# Refractive index sensitivity to oxide density

**Result.** For an isotropic, transparent oxide whose polarizability per formula unit does not change with density,

$$\frac{dn}{d\rho}=\frac{(n^2-1)(n^2+2)}{6\,n\,\rho}.$$

Here $n$ is the refractive index and $\rho$ the mass density. The derivation goes from the local field to the Lorentz-Lorenz relation, and from there to the derivative. The illustration at the end treats a model film of composition GeO$_2$.

## 1. Premises and conventions

SI units are used. All optical quantities refer to one fixed frequency, and composition is fixed.

1. **Medium.** The oxide is homogeneous and isotropic on the scale of the wavelength, non-magnetic and non-absorbing. Hence $n$ is real, and the polarization $P$ (dipole moment per volume) follows the macroscopic field $E$ as
$$P=\varepsilon_0(n^2-1)E.$$
2. **Counting.** Each formula unit has mass $m$. The number of units per volume is $N=\rho/m$.
3. **Response.** Each formula unit acts as a point dipole $p=\alpha E_{\rm loc}$, with the same real, scalar polarizability $\alpha>0$ for every unit. $E_{\rm loc}$ is the field at the unit due to all sources except the unit itself.
4. **Surroundings.** Averaged over sites, the neighbours of a unit are distributed isotropically around it. In the calculation of their field, each neighbour carries the mean dipole $p$.
5. **Scale separation.** There is a radius $a$ much larger than the spacing of the units and much smaller than the wavelength in the medium. Within a sphere of radius $a$, $E$ and $P$ are uniform and the fields of the dipoles are quasi-static.
6. **Constant polarizability.** $\alpha$ does not depend on $\rho$. This premise enters from Section 4 on and is relaxed in Section 6.

## 2. The local field

Centre a sphere of radius $a$ on one formula unit. Outside it, treat the oxide as a continuum with polarization $P$ along $z$. Inside it, keep the separate dipoles. Then

$$E_{\rm loc}=E+E_{\rm cav}+E_{\rm near}.$$

- $E$ is the macroscopic field, which includes the contribution of a continuum filling the sphere.
- $E_{\rm cav}$ corrects for taking that continuum out.
- $E_{\rm near}$ is the field of the separate dipoles put back in its place, without the central one.

**Cavity term.** Taking out the uniformly polarized sphere leaves bound charge on the cavity wall. The normal that points out of the dielectric points into the cavity, so it is $-\hat r$. The surface charge density is therefore

$$\sigma=P\,\hat z\cdot(-\hat r)=-P\cos\theta .$$

A wall element $dA=a^2\sin\theta\,d\theta\,d\varphi$ at position $a\hat r$ produces at the centre a field along $-\hat r$ times its charge. The $z$ component is

$$dE_z=-\frac{\sigma\cos\theta\,dA}{4\pi\varepsilon_0a^2}
=\frac{P\cos^2\theta\,\sin\theta\,d\theta\,d\varphi}{4\pi\varepsilon_0}.$$

The radius cancels. The transverse components vanish on integration over $\varphi$. With $\int_0^\pi\cos^2\theta\sin\theta\,d\theta=2/3$,

$$E_{\rm cav}=\frac{P}{4\pi\varepsilon_0}\cdot2\pi\cdot\frac23=\frac{P}{3\varepsilon_0}.$$

**Near term.** A neighbour at distance $r$ and polar angle $\theta$, with dipole $p$ along $z$, contributes at the centre

$$E_z=\frac{p\,(3\cos^2\theta-1)}{4\pi\varepsilon_0r^3}.$$

By premise 4, the average over sites is an average over all directions at each $r$. Since

$$\int_0^\pi(3\cos^2\theta-1)\sin\theta\,d\theta=0,$$

each shell of neighbours contributes zero. The transverse components are proportional to $\cos\varphi$ or $\sin\varphi$ and average to zero as well. Thus $E_{\rm near}=0$ on average, and

$$E_{\rm loc}=E+\frac{P}{3\varepsilon_0}.$$

The response is linear with the same $\alpha$ at every site, so this mean local field gives the mean dipole.

## 3. The Lorentz-Lorenz relation

The polarization is the number density times the mean dipole:

$$P=N\alpha\left(E+\frac{P}{3\varepsilon_0}\right).$$

Define the dimensionless quantity

$$y=\frac{N\alpha}{3\varepsilon_0}.$$

Collecting the terms in $P$ gives $P(1-y)=3\varepsilon_0\,y\,E$. Take $0<y<1$, so that $P$ is finite and parallel to $E$. Comparison with $P=\varepsilon_0(n^2-1)E$ yields

$$n^2-1=\frac{3y}{1-y},\qquad n^2+2=\frac{3y+3(1-y)}{1-y}=\frac{3}{1-y}.$$

The first expression shows that $n>1$. The ratio of the two is

$$\frac{n^2-1}{n^2+2}=y=\frac{N\alpha}{3\varepsilon_0}.$$

Insert $N=\rho/m$ and write $L(n)$ for the left side:

$$L(n)\equiv\frac{n^2-1}{n^2+2}=K\rho,\qquad K=\frac{\alpha}{3\varepsilon_0m}.$$

$K$ has the dimension of volume per mass. One pair $(n,\rho)$ fixes it, and with it the polarizability volume

$$\alpha'=\frac{\alpha}{4\pi\varepsilon_0}=\frac{3mK}{4\pi}=\frac{3m}{4\pi\rho}\,\frac{n^2-1}{n^2+2}.$$

## 4. The derivative

By premise 6, $K$ is constant. Differentiate $L(n)=K\rho$ with respect to $\rho$:

$$\frac{dL}{dn}\,\frac{dn}{d\rho}=K.$$

The quotient rule gives

$$\frac{dL}{dn}=\frac{2n(n^2+2)-2n(n^2-1)}{(n^2+2)^2}=\frac{6n}{(n^2+2)^2}.$$

Hence

$$\frac{dn}{d\rho}=K\,\frac{(n^2+2)^2}{6n}.$$

Now eliminate $K$ with $K=L/\rho=(n^2-1)/[(n^2+2)\rho]$. One factor $n^2+2$ cancels:

$$\boxed{\frac{dn}{d\rho}=\frac{(n^2-1)(n^2+2)}{6\,n\,\rho}}$$

Every factor is positive for $n>1$, so the index rises with density. The polarizability and the mass of the formula unit have dropped out: $n$ and $\rho$ of one state suffice.

**Relative form.** Multiply by $\rho/n$:

$$S\equiv\frac{d\ln n}{d\ln\rho}=\frac{(n^2-1)(n^2+2)}{6n^2}=\frac16\left(n^2+1-\frac{2}{n^2}\right).$$

$S$ is the relative index change per relative density change. Both $n^2$ and $-2/n^2$ increase with $n$, so $S$ increases with $n$.

**Dilute limit.** For $n\to1$, $n^2-1\to2(n-1)$ and $n^2+2\to3$, so

$$\frac{dn}{d\rho}\to\frac{n-1}{\rho}.$$

This is the slope of a law in which $n-1$ is proportional to $\rho$. At finite $n-1$, the ratio of the Lorentz-Lorenz slope to $(n-1)/\rho$ is

$$\frac{(n+1)(n^2+2)}{6n}=1+\frac{(n-1)(n^2+2n-2)}{6n}.$$

For $n>1$ the last term is positive, because $n^2+2n-2>1$. At the same $n$ and $\rho$, the local field thus makes the index more sensitive to density than the proportional law does.

## 5. Finite density changes

Solve $L(n)=K\rho$ for $n$:

$$n^2-1=\rho K\,(n^2+2)\;\Rightarrow\;n^2(1-\rho K)=1+2\rho K\;\Rightarrow\;n(\rho)=\sqrt{\frac{1+2\rho K}{1-\rho K}}.$$

For two states of the same oxide, $K$ cancels from the ratio:

$$\frac{\rho_2}{\rho_1}=\frac{L(n_2)}{L(n_1)}.$$

This converts a pair of indices into a density ratio without linearization.

**Curvature.** Differentiate $dn/d\rho=K(n^2+2)^2/(6n)$ once more by the chain rule. First,

$$\frac{d}{dn}\frac{(n^2+2)^2}{n}=4(n^2+2)-\frac{(n^2+2)^2}{n^2}=\frac{(n^2+2)(3n^2-2)}{n^2}.$$

Multiplication by $(K/6)\,dn/d\rho$ gives

$$\frac{d^2n}{d\rho^2}=\frac{K^2(n^2+2)^3(3n^2-2)}{36\,n^3}=\frac{(n^2-1)^2(n^2+2)(3n^2-2)}{36\,n^3\rho^2}.$$

This is positive for $n>1$, so $n(\rho)$ is convex and lies above each of its tangents. For $\rho_2=\rho_1+\Delta\rho$ with $\Delta\rho\neq0$,

$$n_2-n_1>\left.\frac{dn}{d\rho}\right|_{1}\Delta\rho .$$

On densification the linear rule underestimates the rise in index. On expansion it overestimates the size of the fall. To second order,

$$n_2-n_1\approx\left.\frac{dn}{d\rho}\right|_1\Delta\rho+\frac12\left.\frac{d^2n}{d\rho^2}\right|_1(\Delta\rho)^2 .$$

## 6. Polarizability that varies with density

Drop premise 6 and let $\alpha$ be a differentiable function of $\rho$. Define

$$g=\frac{d\ln\alpha}{d\ln\rho}.$$

Since $L$ is proportional to $\alpha\rho$,

$$\frac{dL}{L}=\frac{d\rho}{\rho}+\frac{d\alpha}{\alpha}=(1+g)\frac{d\rho}{\rho}.$$

With $dL=6n\,dn/(n^2+2)^2$ as before,

$$\frac{dn}{d\rho}=(1+g)\,\frac{(n^2-1)(n^2+2)}{6n\rho}.$$

- $g=0$ restores the boxed result.
- $-1<g<0$: the polarizability falls on densification, and the index rises more slowly.
- $g=-1$: the loss of polarizability cancels the gain in number density, and the index is stationary.

A measured slope divided by the boxed expression therefore gives $1+g$, provided that premises 1 to 5 hold.

## 7. Consequences for a film

Premise 6 is in force again.

**Density from index.** Let $n$ be known to within a small uncertainty $u_n$, and let the reference pair $(n_1,\rho_1)$ be fixed. To first order, the density inferred from $n$ near $n_1$ has the uncertainty

$$u_\rho=\frac{u_n}{dn/d\rho}=\frac{6n\rho}{(n^2-1)(n^2+2)}\,u_n .$$

**Hydrostatic pressure.** At constant temperature the bulk modulus is $B=\rho\,dp/d\rho$, with $p$ here the pressure. Then $d\rho/dp=\rho/B$, and

$$\frac{dn}{dp}=\frac{dn}{d\rho}\,\frac{\rho}{B}=\frac{(n^2-1)(n^2+2)}{6nB}.$$

The density cancels.

**Optical thickness.** Let a film of thickness $t$ densify at fixed area and fixed mass. Then $\rho t$ is constant and $d\ln t=-d\ln\rho$. The optical thickness $nt$ obeys

$$\frac{d\ln(nt)}{d\ln\rho}=S-1 .$$

The index rises while the thickness shrinks. The two effects balance at $S=1$, that is

$$(n^2-1)(n^2+2)=6n^2\;\Rightarrow\;n^4-5n^2-2=0\;\Rightarrow\;n_*^2=\frac{5+\sqrt{33}}{2}.$$

The other root for $n^2$ is negative and is discarded. Numerically, $n_*=$ 2.318. Because $S$ increases with $n$, a film with $1<n<n_*$ loses optical thickness on an infinitesimal densification, and a film with $n>n_*$ gains it.

$S$ rises steadily with the index and crosses 1 at $n_*$, whereas the sensitivity for $n-1$ proportional to $\rho$ stays below 1 and would never give a gain in optical thickness. The figure shows both relative sensitivities, $S$ and $(n-1)/n$, against $n$, with the polarizability per formula unit held constant.

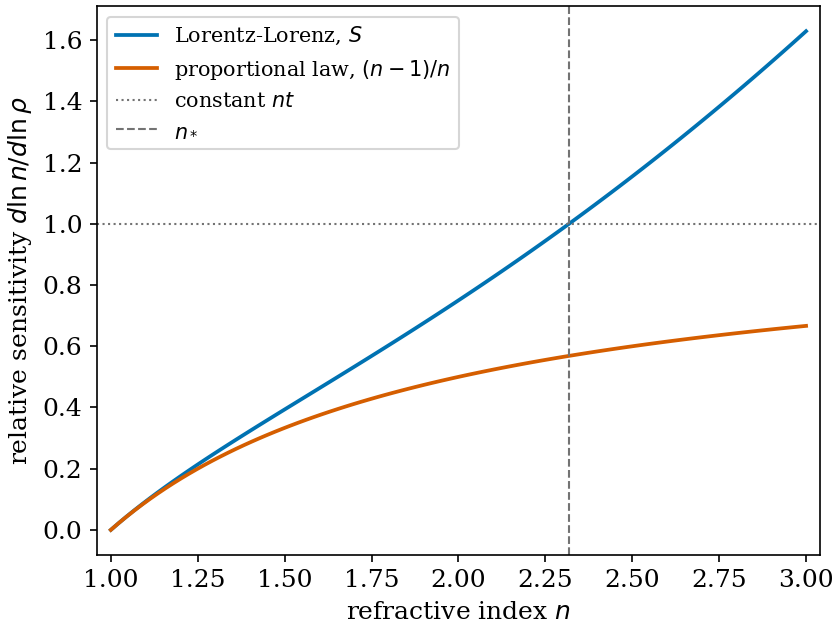

## 8. Numerical illustration: model amorphous GeO$_2$ film

**Inputs.** The model film has an assumed index $n_1=$ 1.61 and an assumed density $\rho_1=$ 3.6 g/cm³. The atomic masses are 72.63 amu for Ge and 15.999 amu for O, so the formula unit has $m=$ 104.63 amu. The results below are those of the model.

**Lorentz-Lorenz quantities.**

- $L(n_1)=$ 0.3467
- $K=L(n_1)/\rho_1=$ 0.09631 cm³/g
- $\alpha'=3mK/(4\pi)=$ 3.99 Å³ per formula unit

**Sensitivity.** The boxed formula gives

$dn/d\rho=$ 0.210 cm³/g, and in relative form $S=$ 0.470.

**Densification.** Let the density rise by an assumed 2 %, to $\rho_2=$ 3.672 g/cm³.

| Evaluation of $n_2-n_1$ | Value |
|---|---|
| Linear rule | 0.01514 |
| With second-order term | 0.01523 |
| Full $n(\rho)$ | 0.01523 |

The linear value lies below the full one, as convexity requires. The new index is $n_2=$ 1.6252.

**Optical thickness.** Take an assumed initial thickness of 100 nm and keep area and mass fixed. The thickness falls to 98.04 nm, and $nt$ falls from 161.00 nm to 159.34 nm. This is the sign expected, because the index rises from $n_1$ to $n_2<n_*$ and $S<1$ holds throughout.

**Density resolution.** An assumed index uncertainty $u_n=$ 0.001 corresponds to $u_\rho=$ 0.00476 g/cm³, or 0.132 % of the density.